**The sharp corner in the velocity law of a short-gate transistor**

Dear colleague,

The saturation current of your AlN/GaN transistor with its 40 nm gate depends on how the electron velocity bends over towards its limit. The two-piece law makes that bend a sharp corner. Below I replace the corner by a smooth knee, keep everything else, and work out the change in current.

**Premises and conventions**

Let $x$ run from the source end ($x=0$) to the drain end ($x=L$) of the gate. The channel potential $V(x)$ is counted from the source end, $E=dV/dx$ is the magnitude of the field, and $I$ is positive. The local overdrive is $u(x)=V_{gt}-V(x)$, so $u(0)=V_{gt}$ and $E=-du/dx$. The gradual channel gives the sheet charge $Cu$, where $C$ is the gate capacitance per area. The current is pure drift in a gate of width $W$:

$$I=WC\,u\,v(E).$$

The mobility $\mu$, the limiting velocity $v_s$ and $C$ are uniform. Define $E_c=v_s/\mu$ and two voltages,

$$U=\frac{I}{WCv_s},\qquad V_c=E_cL .$$

Current continuity then reads $v/v_s=U/u$. Since $v\le v_s$, the overdrive obeys $u\ge U$ everywhere. By saturation current I mean the upper limit of the current as the drain end is biased further.

**Where the corner enters**

The two-piece law sets $v=\mu E$ up to $E_c$ and $v=v_s$ beyond. Below the corner, continuity becomes $-u\,du=UE_c\,dx$. Integrated over the gate, this is

$$\frac{V_{gt}^2-u_L^2}{2}=UV_c,\qquad u_L=u(L).$$

Lowering $u_L$ raises $U$ until $u_L=U$, where the drain-end field is $E_c$. Then $U^2+2V_cU-V_{gt}^2=0$, and the positive root gives

$$I_{sat}=WCv_s\left[\sqrt{V_{gt}^2+(E_cL)^2}-E_cL\right].$$

The corner has entered through the integrand: the full low-field mobility was used right up to $v=v_s$.

**Dropping the corner**

Take instead a smooth law with the same mobility at low field and the same limiting velocity,

$$v=v_s\,\frac{E/E_c}{\sqrt{1+(E/E_c)^2}} .$$

Solved for the field, with $v/v_s=U/u$, it gives

$$E=E_c\,\frac{U}{\sqrt{u^2-U^2}} .$$

Inserting $E=-du/dx$ and integrating over the gate yields

$$\int_{u_L}^{V_{gt}}\sqrt{u^2-U^2}\;du=UV_c .$$

Again $U$ rises as $u_L$ falls, and the limit is $u_L\to U$. The field diverges at the drain end in this limit, but the voltage along the channel stays finite at $V_{gt}-U$. The saturation condition is therefore

$$\frac12\left[V_{gt}\sqrt{V_{gt}^2-U^2}-U^2\,\mathrm{arcosh}\frac{V_{gt}}{U}\right]=UV_c .$$

**The first correction for a short gate**

Let $\eta=E_cL/V_{gt}$ be small and write $U=V_{gt}(1-\delta)$. The number $\delta$ is the fraction by which the current falls short of $WCv_sV_{gt}$, the current at which all the source-end charge would move at $v_s$. For small $\delta$ the integration range is narrow, and $\sqrt{u^2-U^2}=\sqrt{(u-U)(u+U)}$ is $\sqrt{2V_{gt}(u-U)}$ to leading order. The integral becomes $\tfrac{2\sqrt2}{3}V_{gt}^2\delta^{3/2}$, while the right-hand side is $V_{gt}^2\eta$. Hence

$$\delta_0=\left(\frac{3\eta}{2\sqrt2}\right)^{2/3}.$$

Carrying the expansion one order further, and dividing by $U$, gives

$$\frac{2\sqrt2}{3}\,\delta^{3/2}\left(1+\frac{13}{20}\delta+\dots\right)=\eta,
\qquad \delta=\delta_0-\frac{13}{30}\delta_0^2+\dots$$

The sharp corner gives a shortfall $1+\eta-\sqrt{1+\eta^2}=\eta-\eta^2/2+\dots$ instead. The change in saturation current caused by rounding the corner is thus

$$\frac{\Delta I_{sat}}{WCv_sV_{gt}}=-\left(\frac{3\eta}{2\sqrt2}\right)^{2/3}+\eta+O(\eta^{4/3}).$$

The first term dominates as $\eta\to0$, because $\eta^{2/3}$ vanishes more slowly than $\eta$. Relative to the sharp-corner shortfall, the correction therefore grows as the gate gets shorter.

The reason is that a short gate keeps the whole channel close to the velocity limit, which is where the two laws differ. For a long gate, $U/V_{gt}\to0$, and both conditions reduce to $U=V_{gt}^2/(2V_c)$. There the corner drops out of the leading result.

**Your gate**

I use a model of the device with an assumed AlN barrier thickness of 4 nm and an assumed source-end overdrive of 1.5 V. The assumed mobility is 1000 cm²/(V s), and the assumed limiting velocity is 10⁷ cm/s. The static dielectric constant of AlN along $c$ is 9.21 (compiled value, Feneberg 2013). Taking the barrier as the whole gate capacitance gives $C=$ 2.04 µF/cm².

These inputs give $E_c=$ 10 kV/cm, $E_cL=$ 0.0400 V and $\eta=$ 0.0267. The table lists the solutions of the full saturation conditions. Its last row uses a still softer knee, $v=v_sE/(E_c+E)$, for which the same steps give $(V_{gt}-U)^2=2UV_c$, or

$$U=V_{gt}+V_c-\sqrt{V_c^2+2V_cV_{gt}} .$$

| Velocity law | $I_{sat}/W$ (A/mm) | Shortfall from $Cv_sV_{gt}$ (%) | Channel voltage at saturation (V) |
|---|---|---|---|
| Sharp corner | 2.98 | 2.63 | 0.0395 |
| Smooth knee, square-root form | 2.79 | 8.91 | 0.134 |
| Softer knee | 2.43 | 20.6 | 0.309 |

With the square-root knee, the saturation current lies 6.45 % below the two-piece result. The softer knee lowers it by 18.4 %. The two-term correction derived above gives a drop of 6.62 % of $WCv_sV_{gt}$, against 6.28 % from the full condition. In this model the corner correction is more than twice the shortfall that the two-piece formula itself predicts.

The fields show why. In the sharp-corner solution, electrons at the source end already move at 0.974 $v_s$, which costs a field of 0.974 $E_c$. Under the square-root law the same velocity costs 4.27 $E_c$. The channel settles at a lower current, with a source-end field of 2.21 $E_c$.

**What this means for an extracted velocity**

Suppose the channel follows the square-root law and you fit its saturation current with the two-piece formula, with $\mu$, $C$, $L$ and $V_{gt}$ known. The fit returns 0.934 times the true $v_s$, an underestimate of 6.62 %.

A series of gate lengths at fixed overdrive separates the two laws within these premises. Plot the shortfall from $WCv_sV_{gt}$ against $L$: to leading order at small $\eta$ it is proportional to $L$ for the sharp corner and to $L^{2/3}$ for the square-root knee. This requires $v_s$ from the intercept at $L\to0$, where both laws give $I_{sat}=WCv_sV_{gt}$.

How does the shortfall change with gate length under each velocity law? The curves show the full saturation conditions at a fixed overdrive of 1.5 V, with a mobility of 1000 cm²/(V s) and a limiting velocity of 10⁷ cm/s. On logarithmic axes the sharp corner gives the lowest and steepest curve, and the ratio of the square-root shortfall to the sharp-corner one grows as the gate gets shorter.

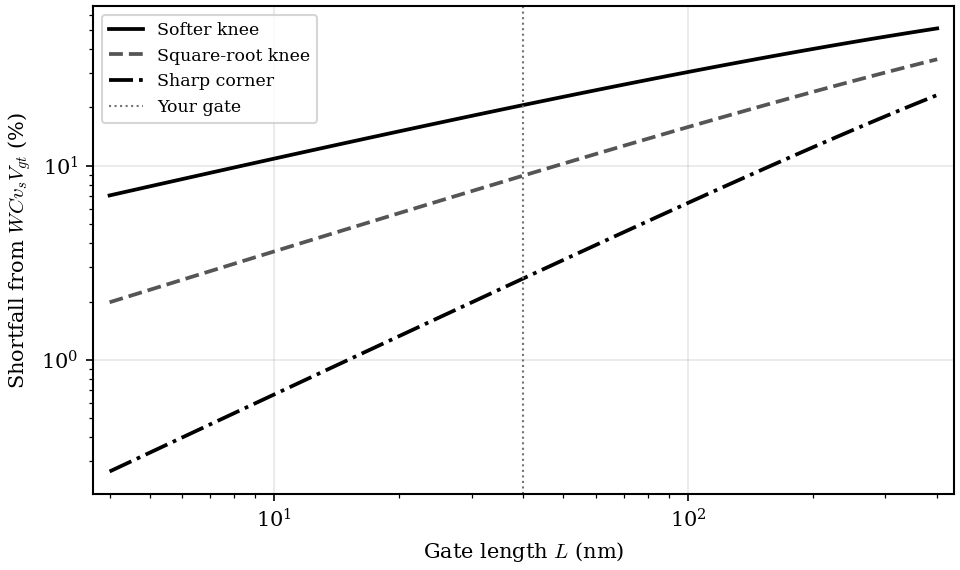

